\section{Donor energy and donor density from carrier readings in ZnO:Al}

\subsection*{Model and conventions}

An n-type ZnO:Al crystal contains $N_D$ donors per volume, all at one discrete level $E_D>0$ below the conduction-band edge $E_c$. There are no acceptors, the valence band is taken as full, and a donor binds at most one electron. The discrete level is a premise, so the values of $E_D$ and $N_D$ found below are parameters of this model. They are taken to be independent of temperature. With Fermi level $E_F$, define
\begin{equation}
\eta=\frac{E_F-E_c}{k_BT},\qquad x=e^{\eta}.
\end{equation}

The band is parabolic and isotropic, with the compiled electron mass $m=$ 0.24 $m_e$ (Karazhanov 2005), used at all temperatures. Its electron density is
\begin{equation}
n=N_c F_{1/2}(\eta),\qquad N_c=2\left(\frac{2\pi m k_BT}{h^2}\right)^{3/2},
\end{equation}
\begin{equation}
F_{1/2}(\eta)=\frac{2}{\sqrt{\pi}}\int_0^\infty\frac{\sqrt{y}\,dy}{1+e^{y-\eta}}\simeq\frac{1}{e^{-\eta}+\gamma}=\frac{x}{1+\gamma x}.
\label{approx}
\end{equation}
The coefficient is assumed to be $\gamma=$ 0.27, and the closed form is used below an assumed limit $\eta=$ 1.3. At that limit it differs from the integral by 3.2\% of the integral.

An empty donor has statistical weight 1. An occupied one has weight $g\,e^{(E_F-E_c+E_D)/k_BT}$, where the number of spin states is assumed to be $g=$ 2. The density of ionised donors equals $n$ by charge neutrality, hence
\begin{equation}
n=\frac{N_D}{1+g\,x\,e^{E_D/k_BT}}.
\label{neutral}
\end{equation}
Inserting the closed form for $n$ and multiplying by both denominators gives
\begin{equation}
g\,e^{E_D/k_BT}x^2+\left(1-\gamma\frac{N_D}{N_c}\right)x-\frac{N_D}{N_c}=0.
\label{quadratic}
\end{equation}
The product of the two roots is negative, so one root is positive. With $p=g\,e^{E_D/k_BT}$ and $d=N_D/N_c$ it is
\begin{equation}
x=\frac{-(1-\gamma d)+\sqrt{(1-\gamma d)^2+4pd}}{2p},\qquad n=\frac{N_c\,x}{1+\gamma x}.
\label{forward}
\end{equation}

\subsection*{Problem}

The following carrier densities were made for this exercise and rounded as data are. At $T_1=$ 300 K the reading is $n_1=$ 1.24 × 10¹⁸ cm$^{-3}$, and at $T_2=$ 150 K it is $n_2=$ 4.53 × 10¹⁷ cm$^{-3}$. A third reading, $n_3=$ 7.35 × 10¹⁷ cm$^{-3}$ at $T_3=$ 200 K, is kept for a test. Each reading has an independent relative standard uncertainty $r=$ 2\%. Find $E_D$, $N_D$ and their standard uncertainties.

\subsection*{Inversion}

Each reading fixes its own Fermi level before anything is known about the donors. With $u_i=n_i/N_c(T_i)$, the closed form in (\ref{approx}) is inverted by
\begin{equation}
x_i=\frac{u_i}{1-\gamma u_i}.
\label{xi}
\end{equation}
The two readings give

\begin{center}
\begin{tabular}{ccccc}
$T_i$ (K) & $N_c$ (cm$^{-3}$) & $u_i$ & $x_i$ & $\eta_i$\\
\hline
300 & 2.95 × 10¹⁸ & 0.420 & 0.474 & −0.746\\
150 & 1.04 × 10¹⁸ & 0.434 & 0.492 & −0.709
\end{tabular}
\end{center}

Both values of $\eta_i$ lie below the assumed limit. Neutrality (\ref{neutral}) now reads $N_D=n_i(1+g x_i e^{E_D/k_BT_i})$ for $i=1,2$. Because $T_1=2T_2$, the substitution $z=e^{E_D/k_BT_1}$ turns the second exponential into $z^2$. Equating the two expressions for $N_D$ yields
\begin{equation}
g n_2x_2\,z^2-g n_1x_1\,z-(n_1-n_2)=0.
\label{zeq}
\end{equation}
Since $n_1>n_2$, the product of the roots is negative and one root is positive:
\begin{equation}
z=\frac{n_1x_1+\sqrt{(n_1x_1)^2+4n_2x_2(n_1-n_2)/g}}{2n_2x_2}.
\label{zroot}
\end{equation}
At $z=1$ the left side of (\ref{zeq}) is $-g(n_1x_1-n_2x_2)-(n_1-n_2)$. This is negative for the data, so the positive root exceeds 1 and $E_D$ is positive, as the model requires. The parameters follow from
\begin{equation}
E_D=k_BT_1\ln z,\qquad N_D=n_1(1+g x_1z).
\end{equation}
The results are $z=$ 3.19, $E_D=$ 30.0 meV and $N_D=$ 4.99 × 10¹⁸ cm$^{-3}$. The ionised fraction $n_i/N_D$ is 24.8\% at $T_1$ and 9.07\% at $T_2$.

The reading at $T_2$ requires a donor density that rises more steeply with the trial donor energy than the one required by the reading at $T_1$. The figure shows $N_D=n_i(1+g x_i e^{E_D/k_BT_i})$ for each reading, with $n_i$ and $x_i$ held at their tabulated or given values and $g=$ 2. The curves cross at $E_D=$ 30.0 meV and $N_D=$ 4.99 × 10¹⁸ cm$^{-3}$, the one pair that satisfies both readings.

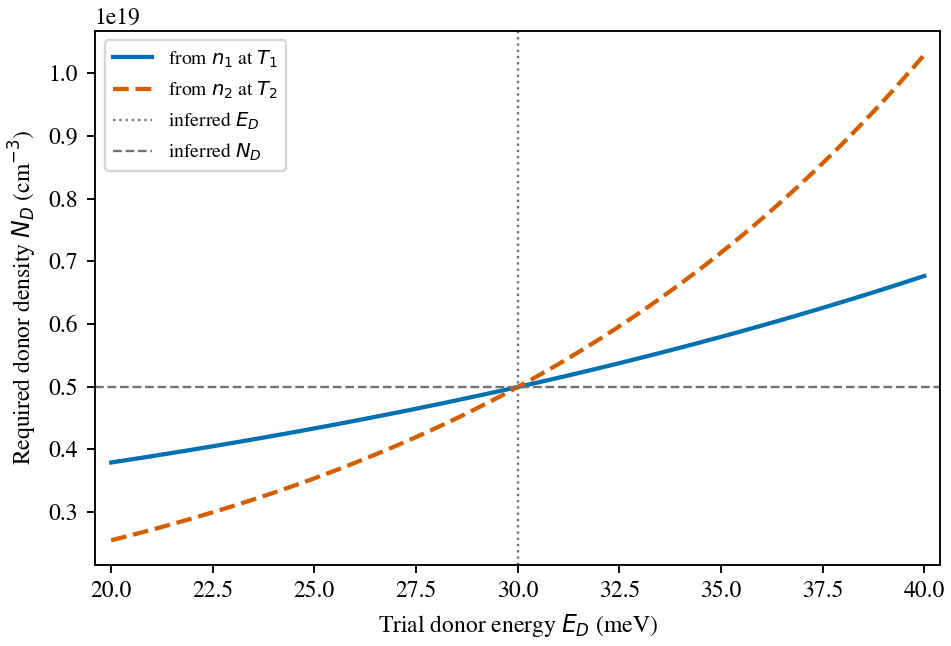

\subsection*{Propagation of errors}

Let $\delta_i=dn_i/n_i$ be small relative errors of the readings, with $m$, $g$, $\gamma$ and the temperatures held fixed. From (\ref{xi}),
\begin{equation}
\frac{dx_i}{x_i}=\frac{\delta_i}{1-\gamma u_i}=(1+\gamma x_i)\,\delta_i.
\end{equation}
Write $b_i=N_D-n_i=g n_ix_ie^{E_D/k_BT_i}$ for the density of neutral donors, and $\varepsilon=dE_D/k_BT_1$. Differentiating $N_D=n_i+b_i$ gives
\begin{equation}
dN_D=A_1\delta_1+b_1\varepsilon=A_2\delta_2+2b_2\varepsilon,
\qquad A_i=N_D+b_i(1+\gamma x_i).
\end{equation}
Here $n_i\delta_i+b_i\delta_i=N_D\delta_i$ has been used. These two equations have the solution
\begin{equation}
\varepsilon=\frac{A_1\delta_1-A_2\delta_2}{\Delta},\qquad
dN_D=\frac{2b_2A_1\delta_1-b_1A_2\delta_2}{\Delta},
\label{linear}
\end{equation}
with $\Delta=2b_2-b_1=N_D+n_1-2n_2$. This denominator is positive because both $N_D$ and $n_1$ exceed $n_2$.

For the data, the coefficients of $\delta_1$ and $\delta_2$ in $\varepsilon$ are 1.73 and −1.90. Those in $dN_D/N_D$ are 3.15 and −1.43. The reading at $T_1$ thus has the larger influence on $N_D$.

Independent errors with the common standard deviation $r$ add in quadrature:
\begin{equation}
\sigma_E=\frac{k_BT_1\,r}{\Delta}\sqrt{A_1^2+A_2^2},\qquad
\sigma_N=\frac{r}{\Delta}\sqrt{(2b_2A_1)^2+(b_1A_2)^2}.
\end{equation}
They amount to $\sigma_E=$ 1.3 meV and $\sigma_N=$ 3.5 × 10¹⁷ cm$^{-3}$, the latter being 6.9\% of $N_D$. The two errors are correlated, with coefficient
\begin{equation}
\rho=\frac{2b_2A_1^2+b_1A_2^2}{\sqrt{(A_1^2+A_2^2)\,[(2b_2A_1)^2+(b_1A_2)^2]}},
\end{equation}
which is 0.92 here. An overestimated $E_D$ therefore tends to come with an overestimated $N_D$.

A calibration error acts differently, since it multiplies both readings by the same factor. Setting $\delta_1=\delta_2=r$ in (\ref{linear}) lowers $E_D$ by 0.088 meV, which is less than $\sigma_E$, and raises $N_D$ by 3.4\%. The near equality of $A_1$ and $A_2$ suppresses the change in $E_D$.

\subsection*{Error of the closed form}

The approximation enters the inversion through (\ref{xi}) alone. Replacing that step by the numerical solution of $F_{1/2}(\ln x_i)=u_i$, and keeping (\ref{zroot}), gives $E_D=$ 29.9 meV and $N_D=$ 5.08 × 10¹⁸ cm$^{-3}$. Both shifts are smaller than the corresponding standard uncertainties.

The Boltzmann form, $\gamma=0$ and $x_i=u_i$, gives instead $N_D=$ 4.64 × 10¹⁸ cm$^{-3}$. This differs from the full-integral value by more than the weakly degenerate result does.

\subsection*{Test with the third reading}

The inferred parameters and (\ref{forward}) predict $x=$ 0.515 and $n=$ 7.26 × 10¹⁷ cm$^{-3}$ at $T_3$. The reading $n_3$ differs from this prediction by 1.2\%, which is less than its own relative standard uncertainty $r$. The third reading is thus consistent with the parameters
\begin{equation}
E_D=k_BT_1\ln z,\qquad N_D=n_1(1+g x_1z)
\end{equation}
obtained from the other two: $E_D=$ 30.0 meV with standard uncertainty 1.3 meV, and $N_D=$ 4.99 × 10¹⁸ cm$^{-3}$ with standard uncertainty 3.5 × 10¹⁷ cm$^{-3}$.